\section*{Site occupancy by the ALCHEMI ratio method: Nb in L1$_0$ TiAl}

ALCHEMI (atom location by channelling-enhanced microanalysis) finds the fraction $f$ of Nb atoms on Ti sites. Let $R_i$ be the X-ray counts of element $i$ in a channelling orientation divided by those in a reference orientation, at equal electron dose.

\textbf{Premises.}
\begin{itemize}
\item The Ti sites $\alpha$ and Al sites $\beta$ are equal in number and completely filled. No atom is interstitial, and occupancies do not vary with depth.
\item Ionisation is equally localised for all three elements. The reference intensity $I_0$ is the same on both sublattices.
\item The detection factor of each X-ray line is independent of depth and orientation, so it cancels in $R_i$.
\end{itemize}
For thickness $t$ and channelling intensity $I_s$ on sublattice $s$, define
\begin{equation}
r_s=\frac{\int_0^t I_s\,dz}{\int_0^t I_0\,dz},\qquad s=\alpha,\beta,\qquad r_\alpha\neq r_\beta .
\end{equation}

\section*{Wrong attempt: do not use}

``Ti marks the $\alpha$ sites and Al marks the $\beta$ sites, so
\begin{equation}
R_{\rm Ti}=r_\alpha,\qquad R_{\rm Al}=r_\beta. \label{eq:slip}
\end{equation}
Nb samples both, $R_{\rm Nb}=f r_\alpha+(1-f)r_\beta$. Hence $f=F$, with
\begin{equation}
F=\frac{R_{\rm Nb}-R_{\rm Al}}{R_{\rm Ti}-R_{\rm Al}}\,.\text{''} \label{eq:F}
\end{equation}

Take a model alloy with atomic fractions $x_{\rm Ti}=0.50$, $x_{\rm Al}=0.46$, $x_{\rm Nb}=0.04$ and made-up readings, free of counting error, $R_{\rm Ti}=1.30$, $R_{\rm Al}=0.80$, $R_{\rm Nb}=1.32$. The attempt gives $f=1.04$.

\section*{Symptom}

A fraction of atoms cannot exceed 1. The site count fails too: the $\alpha$ sites would hold $x_{\rm Ti}+Fx_{\rm Nb}=0.542$ of all atoms, but they make up only $1/2$ of all sites.

\section*{Faulty line}

Equation~(\ref{eq:slip}) neglects antisite host atoms. Ti on $\beta$ sites and Al on $\alpha$ sites mix the two intensities in the host signals.

\section*{Mended derivation}

Let $a$ be the fraction of Ti atoms on $\beta$ sites and $b$ the fraction of Al atoms on $\alpha$ sites, with $a+b\neq1$. Then
\begin{align}
R_{\rm Ti}&=(1-a)r_\alpha+a r_\beta,\\
R_{\rm Al}&=b r_\alpha+(1-b)r_\beta,\\
R_{\rm Nb}&=f r_\alpha+(1-f)r_\beta .
\end{align}
Subtracting $R_{\rm Al}$ from the other two lines leaves a common factor $r_\alpha-r_\beta$, which cancels in (\ref{eq:F}):
\begin{equation}
F=\frac{f-b}{1-a-b},\qquad f=b+(1-a-b)F. \label{eq:mend}
\end{equation}
Thickness has dropped out, and $f=F$ returns for $a=b=0$. The composition supplies a further condition, the filling of the $\alpha$ sites:
\begin{equation}
x_{\rm Ti}(1-a)+x_{\rm Al}b+x_{\rm Nb}f=\tfrac12 .
\end{equation}
Inserting (\ref{eq:mend}) and $x_{\rm Ti}+x_{\rm Al}+x_{\rm Nb}=1$ gives
\begin{equation}
b+(1-a-b)(x_{\rm Ti}+Fx_{\rm Nb})=\tfrac12,
\end{equation}
and therefore
\begin{equation}
\boxed{f=b+\frac{F\left(\tfrac12-b\right)}{x_{\rm Ti}+Fx_{\rm Nb}}}
\end{equation}
The three ratios and the composition do not fix $b$; it must be supplied separately.

\section*{Size of the error}

With an assumed $b=0$, the model alloy has $a=0.0768$ and
\begin{equation}
f=0.960.
\end{equation}
The wrong attempt overstates the occupancy by $F-f=0.080$, or 8.3\% of the mended value. If $b=0.02$ is assumed instead, $f$ falls to 0.942 and the error grows to 0.098.

The error $F-f$ changes sign along the curve for $b=0.02$: the wrong attempt understates the occupancy at small $F$ and overstates it at large $F$. For $b=0$ it overstates the occupancy at every $F>0$. Both curves are plotted against $F$ at the fixed composition $x_{\rm Ti}=0.50$, $x_{\rm Al}=0.46$, $x_{\rm Nb}=0.04$, and the vertical line marks the model alloy's $F=1.04$.

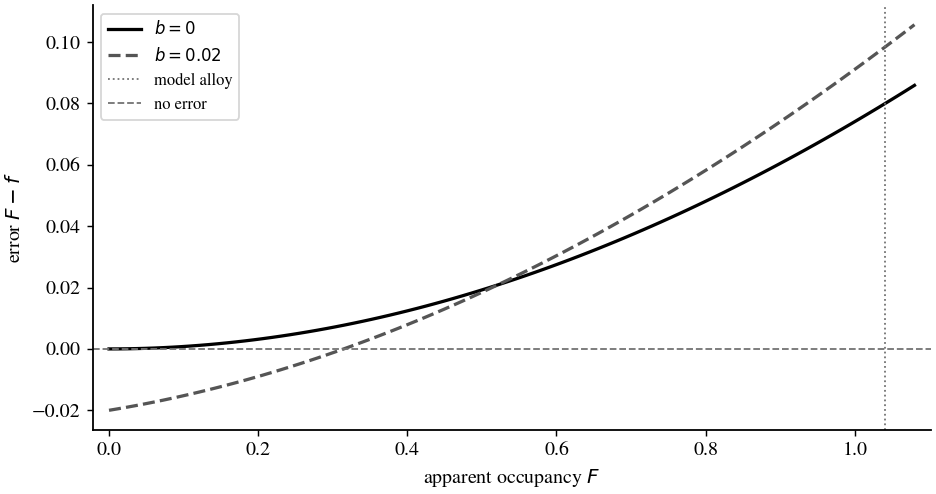

